Overlaps of displaced Morse oscillators: two derivations

At each line marked "Predict", work out the next step before reading on.

1. The problem and the result

A radiationless transition can hand electronic energy to a bond stretch, which is then called the accepting mode. We treat one such stretch, with reduced mass μ and a coordinate x that runs over the whole real line. In the final electronic state its potential is the Morse curve

V(x) = D(1 − e^(−ax))², with D > 0 and a > 0.

In the initial electronic state the potential is V(x − d) plus a constant. Thus d > 0 means that the bond is longer in the initial state. The stretch starts in its lowest level, with wavefunction φ, and ends in the bound level v of the final curve, with wavefunction ψ_v.

We take the electronic coupling to be independent of x (the Condon approximation). The transition matrix element is then that coupling times the overlap S_v = ⟨φ|ψ_v⟩, and the golden-rule rate into level v contains the Franck–Condon factor F_v = S_v².

Define the harmonic frequency, the anharmonicity constant and two derived parameters:

ω = a√(2D/μ),  x_e = ħω/(4D),
λ = 1/(2x_e) = μω/(ħa²),  s = λ − 1/2.

We require s > 0. The scaled variables are

ξ = ax,  δ = ad,  L = e^δ,  z = 2λe^(−ξ).

A stretched bond has small z, and a compressed bond has large z. Derivatives and integrals transform as d/dξ = −z d/dz and ∫dξ = ∫dz/z, with z from 0 to ∞. All wavefunctions are real, normalised with the measure dξ, and positive in the tail z → 0.

Write a bound-state energy as E = D − (ħ²a²/2μ)κ², with κ > 0. Since 2μD/(ħ²a²) = λ², the Schrödinger equation on the final curve becomes

d²ψ/dξ² = [z²/4 − (s + 1/2)z + κ²]ψ.  (1)

Predict: what does the shift from x to x − d do to z?

It multiplies z by L. The initial wavefunction is therefore φ(z) = ψ_0(Lz), and the displacement has become a change of scale.

We use the rising factorial (b)_k = b(b + 1)…(b + k − 1), with (b)_0 = 1, and the terminating hypergeometric series

₂F₁(−v, b; c; y) = Σ (−v)_k (b)_k y^k/[(c)_k k!], summed over k = 0, …, v.

With the abbreviations

y = 2/(1 + L),
B_v = binom(2s − v, v) = Γ(2s − v + 1)/[v! Γ(2s − 2v + 1)],

the result to be derived, for integers 0 ≤ v < s and any real d, is

S_v = √{B_v/[Γ(2s)Γ(2s − 2v)]} Γ(2s − v) L^s y^(2s−v) ₂F₁(−v, 2s − v; 2s − 2v + 1; y).  (2)

2. First route: build the wavefunctions and integrate

Step 1: the bound states.

Predict: which factors describe a bound solution of (1) at small z and at large z?

At small z the bracket tends to κ², and the decaying solution behaves as z^κ. At large z the term z²/4 dominates and gives the decaying factor e^(−z/2). Substituting ψ = z^κ e^(−z/2) u(z) in (1) leaves Kummer's equation,

z u″ + (2κ + 1 − z)u′ + (s − κ)u = 0.

Its solution that is singular at the origin makes ψ grow as z^(−κ) and cannot be normalised. The regular solution grows as e^z times a power of z unless its series terminates. Termination requires s − κ to be a non-negative integer v. Hence κ = s − v, and κ > 0 gives v < s. Measured from the lowest level, the energies are

E_v − E_0 = (ħ²a²/2μ) v(2s − v) = ħωx_e v(2s − v).  (3)

The terminating solution is the associated Laguerre polynomial with upper index α = 2s − 2v,

ℒ_v^(α)(z) = B_v Σ (−v)_k z^k/[(α + 1)_k k!], summed over k = 0, …, v,  (4)

and the wavefunction is

ψ_v = N_v z^(s−v) e^(−z/2) ℒ_v^(α)(z).  (5)

Step 2: the normalisation.

The measure dz/z gives

1/N_v² = ∫ z^(α−1) e^(−z) [ℒ_v^(α)(z)]² dz.

Predict: is this the standard Laguerre normalisation integral?

It is not, because the polynomials of upper index α are orthogonal with the weight z^α e^(−z). The weight here belongs to the upper index α − 1. We therefore use the Laguerre summation identity

ℒ_v^(α) = ℒ_0^(α−1) + ℒ_1^(α−1) + … + ℒ_v^(α−1).

Since α > 0, the polynomials on the right are orthogonal with our weight, and the one of degree j has the squared norm Γ(j + α)/j!. The cross terms vanish, leaving

1/N_v² = Σ Γ(j + α)/j! = Γ(v + α + 1)/(α v!), summed over j = 0, …, v.

The last equality follows by induction at fixed α: it holds for v = 0, and the right side increases by Γ(v + α)/v! from v − 1 to v. Inserting α = 2s − 2v gives

N_v² = 1/[B_v Γ(2s − 2v)].  (6)

In particular N_0² = 1/Γ(2s), so the initial wavefunction is

φ = (Lz)^s e^(−Lz/2)/√Γ(2s).  (7)

Step 3: the overlap integral.

Predict: when (5) and (7) are multiplied, what power of z and what exponential stand in front of the polynomial?

The powers z^s and z^(s−v) combine with the 1/z of the measure to give z^(2s−v−1). The exponentials combine to e^(−(1+L)z/2) = e^(−z/y). Thus

S_v = N_0 N_v L^s ∫ z^(2s−v−1) e^(−z/y) ℒ_v^(α)(z) dz.

Insert the finite sum (4). Each term is an Euler integral, convergent because 2s − v > 0 and y > 0:

∫ z^(2s−v+k−1) e^(−z/y) dz = Γ(2s − v) (2s − v)_k y^(2s−v+k).

Taking out the factors that do not depend on k, we have

S_v = N_0 N_v B_v Γ(2s − v) L^s y^(2s−v) Σ (−v)_k (2s − v)_k y^k/[(2s − 2v + 1)_k k!].

The sum is the hypergeometric polynomial in (2). By (6), N_0 N_v B_v is the square root in (2). This completes the first derivation.

3. Second route: a differential equation in the displacement

We start again from (1) and treat the overlap as an unknown function of d. An operator factorisation supplies the levels and the tails of the wavefunctions. A differential equation fixes the shape of S_v(d), and the tails fix its scale.

Step 1: factorise the Hamiltonian.

Equation (1) reads H_s ψ = −κ²ψ, where

H_s = −d²/dξ² + z²/4 − (s + 1/2)z.

We now let the label s vary while z remains the same function of ξ. Define the adjoint pair

A = d/dξ + s − z/2,  A† = −d/dξ + s − z/2.

Predict: given dz/dξ = −z, what are the products A†A and AA†?

Both contain −d²/dξ² + (s − z/2)². The derivative of s − z/2 adds −z/2 to the first and +z/2 to the second, so

A†A = H_s + s²,  AA† = H_(s−1) + s².  (8)

The operator A†A has no negative eigenvalue. The lowest state of H_s therefore has κ = s and solves the first-order equation Aψ_0 = 0. Its solution is z^s e^(−z/2), with squared norm Γ(2s). Replacing z by Lz gives the initial wavefunction (7) again.

By (8), A maps every other bound state of H_s to a bound state of H_(s−1) with the same eigenvalue, and A† maps it back. Repeating the argument identifies level v of H_s with the lowest level of H_(s−v), so κ = s − v. The descent ends when the label is no longer positive: for s ≤ 0 the operator H_s = H_0 + |s|z has no negative eigenvalue, since H_0 is itself of the form A†A. The bound levels are thus those with v < s.

Step 2: find the amplitude of the tail.

Let χ be the normalised level v − 1 of H_(s−1). By (8) the squared norm of A†χ is s² − (s − v)² = v(2s − v), and so

ψ_v = A†χ/√[v(2s − v)].

In the variable z, A† = z d/dz + s − z/2. By induction from a lowest state, ψ_v/z^(s−v) is a polynomial times e^(−z/2). It is therefore bounded, and it tends to a constant C(s, v) as z → 0.

Predict: by what factor does A† multiply the tail of χ?

That tail is C(s − 1, v − 1) z^(s−v). The derivative term contributes s − v, the constant contributes s, and −z/2 produces a higher power. The factor is 2s − v, which gives

C(s, v)² = [(2s − v)/v] C(s − 1, v − 1)².

After v such steps we reach C(s − v, 0)² = 1/Γ(2s − 2v). The accumulated factor is (2s − v)(2s − v − 1)…(2s − 2v + 1)/v! = B_v. Hence

C(s, v) = √[B_v/Γ(2s − 2v)].  (9)

Step 3: turn powers of z into derivatives.

Write ∂ for the derivative with respect to δ at fixed ξ. From (7), ∂φ = (s − Lz/2)φ, or

zφ = (2/L)(s − ∂)φ.

Predict: is z²φ equal to (4/L²)(s − ∂)²φ?

It is not, because the second derivative also acts on the factor 1/L = e^(−δ). For any function f we have (s − ∂)(f/L) = (1/L)(s + 1 − ∂)f, and therefore

z²φ = (4/L²)(s + 1 − ∂)(s − ∂)φ.

Now multiply (1) by φ and integrate over ξ. On the left, integrate by parts twice; the boundary terms vanish because both functions and their derivatives decay at both ends. Since φ depends on ξ − δ, its second ξ derivative equals ∂²φ. On the right, use the two identities just found. Every term becomes an operation on S_v:

∂²S_v = L^(−2)(s + 1 − ∂)(s − ∂)S_v − (2s + 1)L^(−1)(s − ∂)S_v + (s − v)²S_v.  (10)

Put S_v = L^s G(L), and let primes denote derivatives with respect to L. With ∂ = L d/dL,

(s − ∂)S_v = −L^(s+1) G′,
(s + 1 − ∂)(s − ∂)S_v = L^(s+2) G″,
∂²S_v = L^s [L²G″ + (2s + 1)LG′ + s²G].

Equation (10) reduces to

(L² − 1)G″ + (2s + 1)(L − 1)G′ + v(2s − v)G = 0.  (11)

Step 4: select the solution.

Take L > 1 first, and use p = (1 + L)/2 = 1/y. Equation (11) becomes

p(p − 1) d²G/dp² + (2s + 1)(p − 1) dG/dp + v(2s − v)G = 0.

Its left side, applied to a power p^(−n), gives

(n − v)(n − 2s + v) p^(−n) − n(n − 2s) p^(−n−1).

A series in falling powers of p must therefore begin with n = v or with n = 2s − v.

Predict: which of these exponents can belong to the overlap of two normalised functions?

A solution that begins with n = v makes S_v grow as L^(s−v). This violates the Cauchy–Schwarz bound |S_v| ≤ 1. We are left with

G = Σ g_k p^(−(2s−v+k)), summed over k ≥ 0.

Setting the coefficient of each power to zero gives

(k + 1)(2s − 2v + 1 + k) g_(k+1) = (k − v)(2s − v + k) g_k.

The series stops at k = v, and its ratio of successive coefficients is that of a hypergeometric series. Thus

S_v = g_0 L^s y^(2s−v) ₂F₁(−v, 2s − v; 2s − 2v + 1; y).  (12)

Step 5: fix the constant.

Predict: which part of ψ_v does φ sample when d → +∞?

It samples the tail at small z, whose amplitude is (9). To take the limit, substitute w = Lz in the overlap integral. The ratio ψ_v/z^(s−v) is bounded, so dominated convergence gives

L^(s−v) S_v → [C(s, v)/√Γ(2s)] ∫ w^(2s−v−1) e^(−w/2) dw = 2^(2s−v) Γ(2s − v) C(s, v)/√Γ(2s).

In the same limit (12) gives L^(s−v) S_v → 2^(2s−v) g_0. Hence g_0 = Γ(2s − v) C(s, v)/√Γ(2s), and with (9) this is the prefactor in (2).

Step 6: pass to negative d.

Equation (11) is singular at L = 1, so the extension to L < 1 needs an argument. The overlap integral and its L derivative converge uniformly on compact subsets of the half-plane Re L > 0, which makes S_v analytic there. The right side of (12) is analytic there too. The two agree for real L > 1, and by the identity theorem they agree for all L > 0. This completes the second derivation.

4. What each route assumes

Both routes use one coordinate on the whole real line, two Morse curves with the same D, a and μ, an initial stretch in its lowest level, and a final level with v < s. The common value of a makes the displacement a rescaling of z. The common value of λ gives both states the same parameter s. Neither route expands in d or in x_e. The Condon approximation and the golden rule connect S_v with a rate and play no part in deriving (2).

The first route needs the final wavefunction at every z. It takes from the theory of special functions the growth of Kummer's series, the Laguerre summation identity and Laguerre orthogonality. It exchanges an integral with a finite sum, and it treats both signs of d at once.

The second route needs the first-order equation obeyed by the initial state, since that equation turns z and z² into derivatives with respect to δ. It also needs the relation (8) between H_s and H_(s−1), which supplies the levels and the tail amplitude. Its analytic tools are integration by parts, the Cauchy–Schwarz bound, dominated convergence and the identity theorem. It uses no Laguerre identity and none of the coefficients in (4).

The two routes share equation (1) and the definitions. They reach the polynomial and its prefactor by separate arguments, so each checks the other on both.

5. The sign of d and the decay with v

Put t = 1 − y = tanh(δ/2), which is odd in d. Then L^s y^(2s) = (1 − t²)^s, and the first two cases of (2) are

S_0 = (1 − t²)^s,  S_1 = √(2s − 2) S_0 (L − 1)/2.

Predict: which of F_0 and F_1 changes when d is reversed?

F_0 is even in d. Reversing d replaces L by 1/L, so for d ≠ 0

F_1(d)/F_1(−d) = L² = e^(2ad).

For general v ≥ 1 we rewrite (2) in powers of t. With c = 2s − 2v + 1, Euler's transformation turns its polynomial into t ₂F₁(1 − v, 2s − v + 1; c; y). Next apply the reflection formula for a terminating series,

₂F₁(−m, b; c; y) = [(c − b)_m/(c)_m] ₂F₁(−m, b; b − c − m + 1; 1 − y),

with m = v − 1 and b = 2s − v + 1. The factor in square brackets equals (−1)^(v−1)(2s − v)/B_v. The outcome is

S_v = (−1)^(v−1) K_v (1 − t²)^s t (1 − t)^(−v) Q_v(t),  (13)

Q_v(t) = ₂F₁(1 − v, 2s − v + 1; 2; t),
K_v = √[(2s − 2v) v! Γ(2s − v + 1)/Γ(2s)].

Predict: for which sign of d can the terms of Q_v cancel?

The coefficient of t^k has the sign (−1)^k. For d < 0 all terms are positive, and the overlap has no zero. For d > 0 they alternate. For example, Q_2 = 1 − (2s − 1)t/2, so S_2 vanishes at

d = (1/a) ln[(2s + 1)/(2s − 3)].  (14)

To reach the harmonic limit, let a → 0 at fixed μ, ω, v and d ≠ 0. Then s → ∞ and 2st² → σ, where σ = μωd²/(2ħ) is the Huang–Rhys factor. The product s|t| diverges, so Q_v is dominated by its highest term, which approaches (−2st)^(v−1)/v!. Also K_v² approaches v!(2s)^(2−v), and (1 − t²)^s tends to e^(−σ/2). Squaring (13) gives the Poisson distribution,

F_v → P_v = e^(−σ) σ^v/v!,

which is even in d.

Predict: P_v vanishes as d^(2v) for small d. What power does the Morse factor follow at fixed s?

Since Q_v(0) = 1, equation (13) gives F_v/δ² → K_v²/4 for every bound v ≥ 1. All these factors are of second order in d. For v ≥ 1 and v + 1 < s, the ratio of neighbours has the limit

F_(v+1)/F_v → (v + 1)(s − v − 1)/[(s − v)(2s − v)] as d → 0.  (15)

The Poisson ratio is P_(v+1)/P_v = σ/(v + 1), which tends to zero with d. At sufficiently small displacement the Morse factors therefore fall more slowly than the Poisson factors from v = 1 on.

6. A model N–H accepting mode

Consider a model N–H bond that accepts the energy of an excited defect in a silicon nitride layer. The atomic masses are taken as 14 amu and 1 amu. We assume a harmonic wavenumber of 3500 cm⁻¹, an anharmonicity x_e = 0.02 and a displacement of magnitude 0.02 Å. The numbers that follow belong to this model.

The definitions give s = 24.5, a = 1.97 Å⁻¹, |δ| = 0.0394 and σ = 0.0194. Each row below lists F_v from (2) for d > 0, then F_v for d < 0, then P_v.

v = 0:   0.981;   0.981;   0.981
v = 1:   0.0186;   0.0172;   0.0190
v = 2:   2.15 × 10⁻⁴;   0.00143;   1.84 × 10⁻⁴
v = 3:   2.38 × 10⁻⁶;   1.66 × 10⁻⁴;   1.19 × 10⁻⁶
v = 4:   3.24 × 10⁻⁹;   2.44 × 10⁻⁵;   5.76 × 10⁻⁹
v = 5:   3.55 × 10⁻⁹;   4.30 × 10⁻⁶;   2.23 × 10⁻¹¹
v = 6:   1.41 × 10⁻⁹;   8.84 × 10⁻⁷;   7.21 × 10⁻¹⁴

For d < 0 the ratio of neighbouring factors rises from F_2/F_1 = 0.0832 to F_6/F_5 = 0.206. The small-displacement limit (15) also rises, from 0.0399 to 0.129. The Poisson ratio falls from 0.00969 to 0.00323.

Predict: positive d gives the larger factor at v = 1. Why does it give the smaller one at v = 4 and v = 5?

The alternating terms of Q_v nearly cancel there. For d > 0 we find Q_4 = 0.0277 and Q_5 = −0.0873, whereas for d < 0 the values are 2.81 and 3.70. At v = 2 the cancellation would be complete at the displacement (14), which is 0.0424 Å.

Finally, let the transition deposit five quanta in the stretch, an energy of 1.91 eV by (3). With the electronic coupling and the density of final states held fixed, the golden-rule rate into this level is proportional to F_5. It is 1200 times larger when the bond is shorter in the initial state than when it is longer by the same amount, although the Poisson factor is the same for both.

The Morse factor F_5 for each sign of d is compared with the Poisson factor P_5 in the figure, as a function of |d| at fixed s = 24.5 and a = 1.97 Å⁻¹. At small displacement both Morse curves approach the same d² law and lie far above P_5, which vanishes as d¹⁰. For d < 0 the factor rises smoothly, whereas for d > 0 it dips at each zero of Q_5; the first zero, at 0.017 Å, lies close to the model displacement of 0.02 Å, which is why the two rates differ so much there.

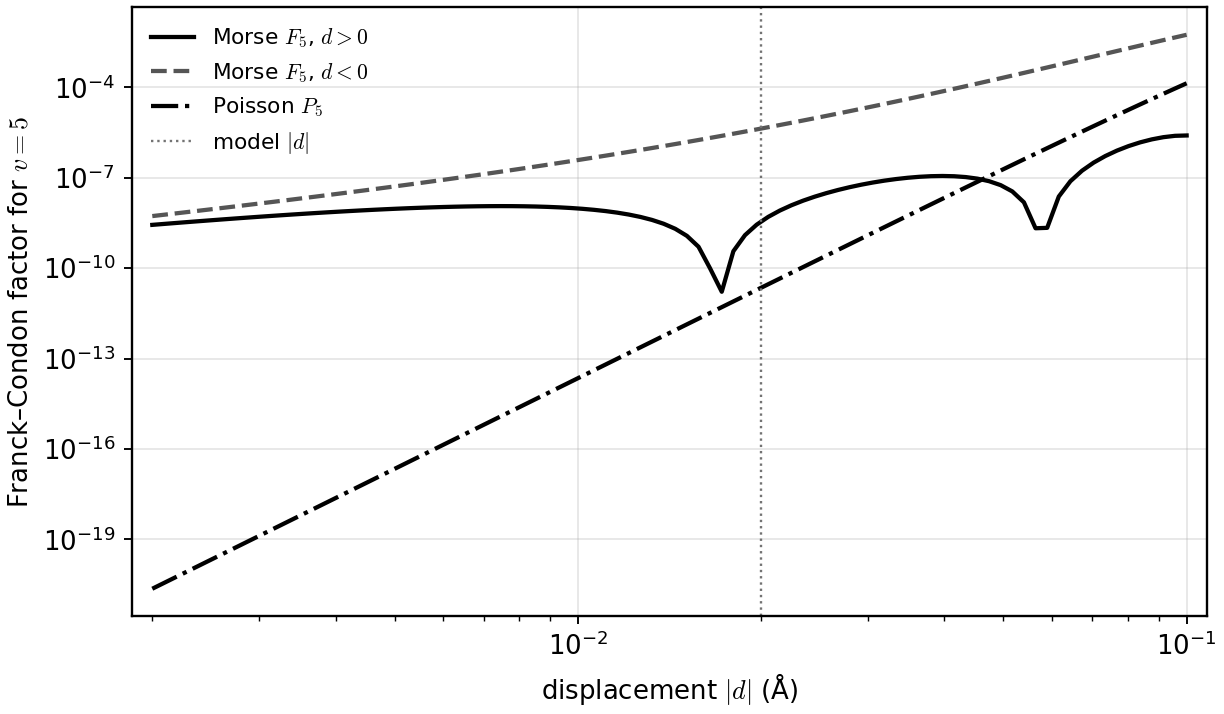

